## Uniform trapping in the on-resistance drift

Let an n-type drift layer of length $L_d$ and width $W$ carry a mobile sheet density $N_s$ with constant mobility $\mu$. Electrons trapped at areal density $N_t<N_s$ and fully imaged in the layer raise its resistance by

$$\Delta R_u=R_0\,\frac{N_t}{N_s-N_t},\qquad R_0=\frac{L_d}{q\mu W N_s}.$$

Here $q>0$, and $N_t$ counts trapped electrons as positive. The assumption examined is that $N_t$ has the same value all along $L_d$. Damage at a trench corner violates it.

### Where the assumption enters

Let $x$ run along the current path under the trench floor, with the damaged corner at $x=0$, and let $n(x)<N_s$ be the local trapped density, uniform across $W$. Two premises are kept: each trapped electron removes one mobile electron at the same $x$, and the drain bias is small enough for linear response. A steady current $I$ then needs a drop of quasi-Fermi potential $dV=I\,dx/\{q\mu W[N_s-n(x)]\}$ over $dx$, so that

$$R=\frac{1}{q\mu W}\int_0^{L_d}\frac{dx}{N_s-n(x)} .$$

With $n(x)=N_t$ the integrand is constant, the integral is $L_d/(N_s-N_t)$, and subtracting $R_0$ gives $\Delta R_u$. Uniformity therefore enters when the mean of a reciprocal is replaced by the reciprocal of a mean.

### The first correction

Denote the average over $L_d$ by $\langle\cdot\rangle$ and set

$$\bar N=\langle n\rangle,\qquad D=N_s-\bar N,\qquad u=n-\bar N,\qquad \sigma^2=\langle u^2\rangle .$$

The algebraic identity

$$\frac{1}{D-u}=\frac1D+\frac{u}{D^2}+\frac{u^2}{D^3}+\frac{u^3}{D^3(D-u)}$$

is averaged term by term. The linear term vanishes because $\langle u\rangle=0$. The first term reproduces $\Delta R_u$ with $N_t=\bar N$. The quadratic term is the first correction,

$$\delta R=R_0\,\frac{N_s\sigma^2}{D^3},\qquad \frac{\delta R}{\Delta R_u}=\frac{N_s\,\sigma^2}{\bar N\,(N_s-\bar N)^2},$$

and the last term is of third order in $u$. To first order in the trapped density, the drift depends on the total trapped charge and not on its position.

The sign of the complete correction follows without truncation. Since $1/(D-u)$ is convex for $u<D$, Jensen's inequality gives $\langle 1/(D-u)\rangle\ge 1/D$. At fixed total trapped charge, a non-uniform profile thus gives a larger resistance than a uniform one.

### Damage at the trench corner

Take a profile that decays from the corner over a length $\lambda$:

$$n(x)=N_p\,e^{-x/\lambda},\qquad a=\frac{\lambda}{L_d},\qquad r=\frac{N_p}{N_s}<1 .$$

Its first two moments are

$$\bar N=N_p\,a\left(1-e^{-1/a}\right),\qquad \langle n^2\rangle=\tfrac12N_p^2\,a\left(1-e^{-2/a}\right),$$

and $\sigma^2=\langle n^2\rangle-\bar N^2$. The resistance integral is also elementary after multiplying numerator and denominator by $e^{x/\lambda}$:

$$\Delta R=R_0\,a\,\ln\frac{1-r\,e^{-1/a}}{1-r}.$$

Consider a model drift region with $L_d=$ 2 µm and $W=$ 10 µm. The assumed parameters are $N_s=$ 2 × 10¹² cm$^{-2}$, $\mu=$ 600 cm$^2$/(V s), $N_p=$ 8 × 10¹¹ cm$^{-2}$ and $\lambda=$ 0.2 µm. They give $R_0=$ 1040 Ω, $\bar N=$ 8.00 × 10¹⁰ cm$^{-2}$ and $\sigma=$ 1.60 × 10¹¹ cm$^{-2}$.

| Resistance change | Value (Ω) | Share of $R_0$ (%) |
|---|---|---|
| Uniform, $\Delta R_u$ | 43.3 | 4.17 |
| First correction, $\delta R$ | 7.53 | 0.723 |
| Sum $\Delta R_u+\delta R$ | 50.9 | 4.89 |
| Full integral, $\Delta R$ | 53.1 | 5.11 |

The first correction is 17.4 % of the uniform result. The full excess $\Delta R-\Delta R_u$ is 22.6 % of it, so the quadratic term supplies 76.8 % of the excess.

The three curves start with a common slope and separate as $N_p$ grows, with the full integral rising most steeply as $N_p$ approaches $N_s$. They show the resistance change against the trapped density at the corner, for fixed $\lambda=$ 0.2 µm, $L_d=$ 2 µm, $W=$ 10 µm, $N_s=$ 2 × 10¹² cm$^{-2}$ and $\mu=$ 600 cm$^2$/(V s). The quadratic term closes most of the gap at the tabulated density, marked by the vertical line, but falls well short of the full result near the right edge.

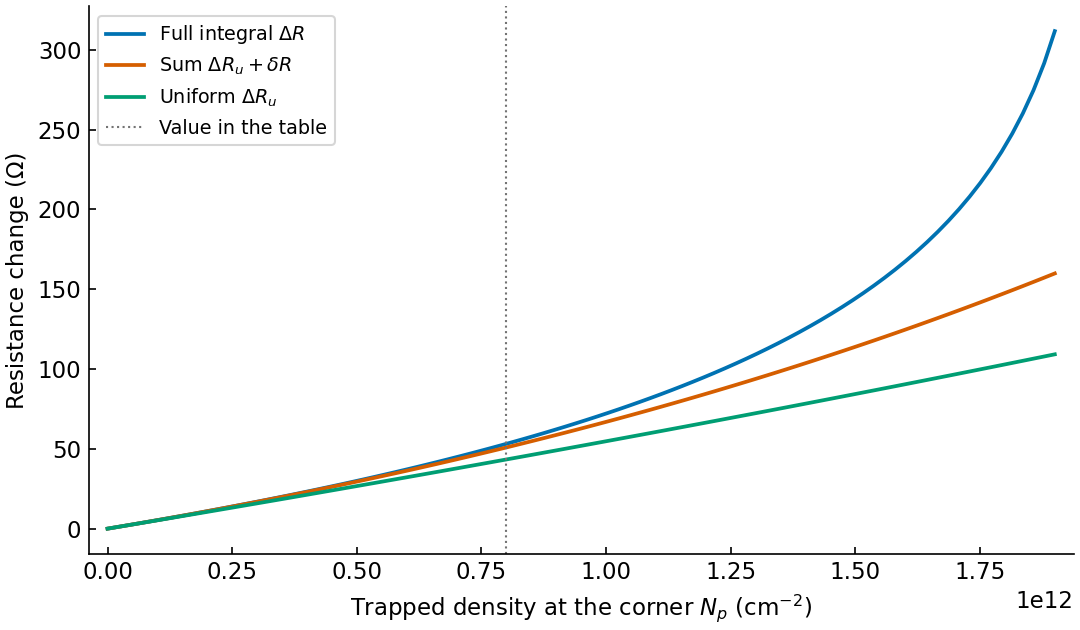

Shrinking the damaged zone at fixed $N_p$ does not remove the relative correction. As $a\to0$, $\bar N\to N_p a$ and $\sigma^2\to N_p^2a/2$, whence

$$\frac{\delta R}{\Delta R_u}\to\frac{N_p}{2N_s}.$$

Both resistance changes vanish in proportion to $a$, but their ratio stays finite. For the assumed densities the limit is 20 %.

### Consequences for inferred charge and for holes

Solving the uniform formula for the trapped density gives $N_{\rm inf}=N_s\,\Delta R/(R_0+\Delta R)$, which increases with $\Delta R$. Applied to the corner profile, it returns 9.72 × 10¹⁰ cm$^{-2}$, an overestimate of the mean density by 21.5 %.

For trapped holes, $n$ and $\bar N$ change sign while $\sigma^2$ does not. The uniform change is then negative, but $\delta R$ remains positive and offsets part of the decrease. With the same profile magnitude, the first correction reduces the size of the decrease by 14.8 %.